\section*{Why are the strain lines of a 100-textured nickel film straight, and how do they scale?}

\subsection*{Question}

I have a nickel film with an ideal 100 fibre texture: every grain has a cube axis along the film normal, and the azimuths are random. The in-plane stress is equal in all directions, 500 MPa in tension. The cubic crystal is elastically anisotropic, so why does the lattice strain from diffraction follow a straight line against $\sin^2\psi$? Does the line depend on how the grains share the load? I would also like to know which elastic constants control it in each limit, where the regimes change, how a 111-textured film compares, and what happens if my reference spacing belongs to a temperature 10 K too low.

\subsection*{Answer}

Both textures obey one law, and they differ in a single shear modulus:
\begin{equation}
e(\psi)=s\left[\frac{2}{9B}+\frac{1}{2G}\left(\sin^2\psi-\frac23\right)\right],
\qquad
G=\begin{cases}C' & \text{100 fibre}\\ C_{44} & \text{111 fibre.}\end{cases}
\label{eq:law}
\end{equation}
Here $s$ is the in-plane stress, positive in tension, and $\psi$ is the angle between the diffraction vector and the film normal $\mathbf n$. The strain is $e=(d-d_0)/d_0$, with $d_0$ the unstressed spacing. The moduli are $B=(C_{11}+2C_{12})/3$ and $C'=(C_{11}-C_{12})/2$. The premises are linear elasticity at small strain, bonded grains with one common unstressed lattice, an ideal fibre texture and a traction-free surface.

\subsubsection*{Why the line is straight}

Split the stress into a hydrostatic part and a deviator:
\begin{equation}
\boldsymbol\sigma=s(\mathbf I-\mathbf n\mathbf n^{T})
=\frac{2s}{3}\mathbf I+s\left(\frac{\mathbf I}{3}-\mathbf n\mathbf n^{T}\right).
\end{equation}
The first part produces the strain $2s\,\mathbf I/(9B)$. In cube axes, a cubic crystal divides the diagonal entries of a stress deviator by $2C'$ and the off-diagonal entries by $2C_{44}$.

For $\mathbf n=[100]$ the deviator is $s\,\mathrm{diag}(-2/3,1/3,1/3)$, so $C'$ alone acts. For $\mathbf n=[111]/\sqrt3$ the diagonal entries vanish and every off-diagonal entry is $-s/3$, so $C_{44}$ alone acts. In both cases
\begin{equation}
\boldsymbol\varepsilon=\frac{2s}{9B}\mathbf I+\frac{s}{2G}\left(\frac{\mathbf I}{3}-\mathbf n\mathbf n^{T}\right).
\label{eq:tensor}
\end{equation}
Projecting on a unit vector $\mathbf m$ with $\mathbf m\cdot\mathbf n=\cos\psi$ gives Eq.~\eqref{eq:law}.

A 110 axis shows what is special here. Its deviator has both diagonal and off-diagonal entries, and the strains along the in-plane directions $[001]$ and $[1\bar10]$ differ by $(s/4)(1/C'-1/C_{44})$. That difference vanishes if and only if $C'=C_{44}$.

Load sharing drops out for the 100 and 111 fibres. Equation~\eqref{eq:tensor} contains $\mathbf n$ but no grain azimuth, so the same stress produces the same strain in every grain. The displacements then fit together at any grain boundary, and the uniform stress balances all tractions. For an imposed uniform in-plane stretch at the substrate, a free top surface and matching edge tractions, the uniqueness theorem of linear elasticity with positive definite stiffness makes this the solution. Grain shape, grain size and film thickness do not enter at fixed $s$.

In compliances, with $s_{44}=1/C_{44}$ defined for engineering shear strain, use $s_{11}+2s_{12}=1/(3B)$ and $s_{11}-s_{12}=1/(2C')$. The two lines become
\begin{align}
e_{100}&=s\left[2s_{12}+(s_{11}-s_{12})\sin^2\psi\right],\\
e_{111}&=s\left[\frac{2s_{11}+4s_{12}-s_{44}}{3}+\frac{s_{44}}{2}\sin^2\psi\right].
\end{align}

\subsubsection*{Dimensional analysis}

The quantities $s$, $B$, $C'$ and $C_{44}$ all have the dimension of pressure, and linearity allows one power of $s$. Hence
\begin{equation}
e=\frac{s}{C'}\,\Phi\!\left(\frac{C'}{B},\frac{C_{44}}{C'},\psi\right).
\end{equation}
The tensor argument removes one more variable. With $g=G/B$ for the texture in question,
\begin{equation}
e=\frac{s}{2G}\left(\sin^2\psi-p\right),\qquad p=\frac23-\frac{4g}{9}.
\label{eq:scaled}
\end{equation}
The slope measures $s/G$, and the intercept on the $\sin^2\psi$ axis measures $G/B$.

\subsubsection*{Soft and stiff shear: the parameter $g$}

The shear and volume terms in Eq.~\eqref{eq:law} have equal magnitude at
\begin{equation}
g_\times(\psi)=\frac94\left|\sin^2\psi-\frac23\right|.
\end{equation}
This crossover is at $3/2$ along the normal and at $3/4$ in the plane. It falls to zero at $\sin^2\psi=2/3$, where $e=2s/(9B)$ for any shear modulus. In a 100 film that direction is $\langle111\rangle$, so the 111 reflection responds to volume change alone.

For $g\ll g_\times$, the strain is $(s/2G)(\sin^2\psi-2/3)$ with the relative correction $4g/(9\sin^2\psi-6)$. For $g\gg g_\times$, it is $2s/(9B)$ with the relative correction $(9/4g)(\sin^2\psi-2/3)$.

The strain-free direction satisfies $\sin^2\psi_0=p$ and exists for $g\le 3/2$. Its two limits are
\begin{align}
\psi_0&=\arctan\sqrt2-\frac{\sqrt2}{3}g+\frac{\sqrt2}{18}g^2+\dots && (g\to0),\\
\psi_0&=\frac23\sqrt h+\frac{4}{81}h^{3/2}+\dots && \left(h=\tfrac32-g\to0^+\right).
\end{align}
For $g>3/2$, the strain has the sign of $s$ in every direction.

\subsubsection*{Small and large tilt: the parameter $\psi$}

Near the normal, and near the plane with $\beta=\pi/2-\psi$,
\begin{align}
e&=\frac{s}{2G}\left(-p+\psi^2-\frac{\psi^4}{3}+\dots\right),\\
e&=\frac{s}{2G}\left(1-p-\beta^2+\frac{\beta^4}{3}-\dots\right).
\end{align}
For $g<3/2$, the angular term cancels the constant at $\psi_0$ in both descriptions, so $\psi_0$ is the crossover angle.

\subsubsection*{Weak and strong anisotropy: $A=C_{44}/C'$}

At equal $s$, the slope of the 100 line is $A$ times that of the 111 line. The lines cross at $\sin^2\psi=2/3$, and elsewhere
\begin{equation}
e_{100}-e_{111}=\frac{s}{2C'}\left(1-\frac1A\right)\left(\sin^2\psi-\frac23\right).
\end{equation}
With $a=A-1$, the factor $1-1/A$ is $a-a^2+\dots$ near isotropy. At fixed $C'$ and large $A$ it tends to 1 with correction $-1/A$. The leading forms $a$ and 1 meet at $A=2$.

\subsubsection*{If the stretch is fixed instead of the stress}

Setting $\psi=\pi/2$ in Eq.~\eqref{eq:law} relates $s$ to the in-plane elastic strain $\varepsilon_\parallel$:
\begin{equation}
s=M\varepsilon_\parallel,\qquad M=\frac{18BG}{3B+4G}.
\end{equation}
The limits are
\begin{equation}
M=6G\left(1-\frac{4g}{3}+\dots\right)\ (g\to0),\qquad
M=\frac{9B}{2}\left(1-\frac{3}{4g}+\dots\right)\ (g\to\infty).
\end{equation}
The leading forms meet at $g=3/4$. At fixed stretch the slope of the strain line is $9\varepsilon_\parallel/(3+4g)$. It saturates at $3\varepsilon_\parallel$ for soft shear, whereas at fixed stress it grows as $1/G$.

\subsubsection*{Small and large stress with a wrong reference}

Let the unstressed spacing at the measurement temperature be $d_0=d_r(1+\eta)$, where $d_r$ is the reference you use and $\eta>0$. The apparent strain is
\begin{equation}
e_a=\frac{d}{d_r}-1=\eta+(1+\eta)e.
\end{equation}
The slope changes by the relative amount $\eta$, while the whole line moves up by $\eta$. Writing $e=sF(\psi)$, the thermal and elastic parts have equal magnitude at
\begin{equation}
s_c(\psi)=\frac{\eta}{(1+\eta)|F(\psi)|}.
\end{equation}
For $|s|\ll s_c$, the reading is $\eta$ plus a correction linear in $s$. For $|s|\gg s_c$, it is the elastic strain with a relative correction of order $s_c/|s|$. The apparent zero of the line lies at
\begin{equation}
\sin^2\psi_a=p-\frac{2G\eta}{(1+\eta)s}.
\end{equation}
In tension with $p>0$, this zero disappears for $s<s_c(0)$.

\subsubsection*{Numbers for nickel}

I give the film the bulk constants. The compiled room-temperature values listed by Blaschke are $C_{11}=$ 248.1 GPa, $C_{12}=$ 154.9 GPa and $C_{44}=$ 124.2 GPa. They yield $B=$ 186 GPa, $C'=$ 46.6 GPa and $A=$ 2.67.

For the 100 film $g=$ 0.251, and for the 111 film $g=$ 0.668. Both lie below $3/4$, so shear dominates the strain along the normal and in the plane. The volume term dominates in the 100 film between $\psi=$ 48.2$^\circ$, which is $\psi_0$, and 61.9$^\circ$. The small-$g$ series through $g^2$ puts $\psi_0$ at 48.3$^\circ$.

At your 500 MPa, with the first index of each reflection referring to the cube axis along the normal, $\cos^2\psi=h^2/(h^2+k^2+l^2)$ gives:

\begin{center}
\begin{tabular}{cccc}
Reflection & $\sin^2\psi$ & $\psi$ (degrees) & $e$ (\%)\\
\hline
200 & 0 & 0 & −0.298\\
311 & 2/11 & 25.2 & −0.200\\
220 & 1/2 & 45.0 & −0.0297\\
111 & 2/3 & 54.7 & 0.0597\\
131 & 10/11 & 72.5 & 0.190\\
020 & 1 & 90.0 & 0.239
\end{tabular}
\end{center}

Of these reflections, 111 is the one inside the volume-dominated window.

The strain line of the 100 film is steeper than that of the 111 film, and the two cross at $\sin^2\psi=2/3$, where only the volume term $2s/(9B)$ remains. The plot shows $e$ from Eq.~\eqref{eq:law} against $\sin^2\psi$ for both textures, with the bulk nickel constants and the stress held at 500 MPa.

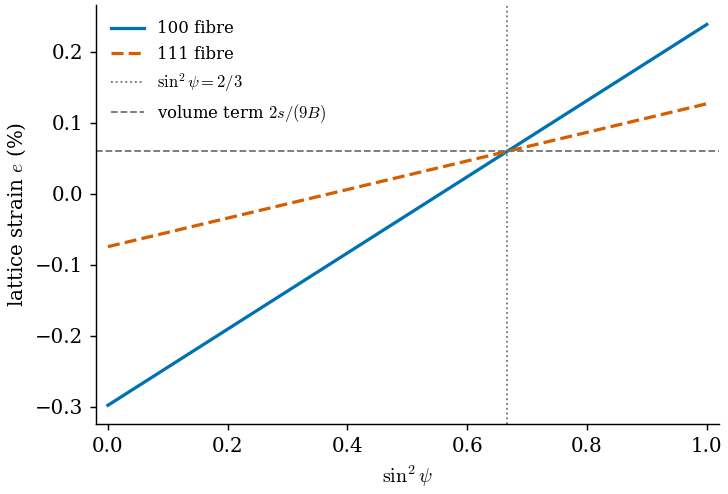

The anisotropy is beyond the crossover $A=2$. If you multiplied the slope of your 100 film by $2C_{44}$ instead of $2C'$, you would report $As=$ 1330 MPa.

At equal stretch the contrast between textures is smaller. The moduli $M$ are 210 GPa for the 100 film and 394 GPa for the 111 film, and the slope ratio drops from 2.67 to 1.42.

For the reference error, take the compiled room-temperature linear expansion 13.4 ppm/K (Kaye and Laby Online, NPL) as constant over your 10 K. Then $\eta=$ 0.0134 \%. The crossover stress is 22.5 MPa for the 200 reflection along the normal and 112 MPa for the 111 reflection. Your stress exceeds both. The apparent strain-free angle still moves from 48.2$^\circ$ to 46.7$^\circ$, while the stress from the slope changes by the fraction $\eta$. So take the stress from the slope, using $s=2C'\,\mathrm{d}e/\mathrm{d}(\sin^2\psi)$.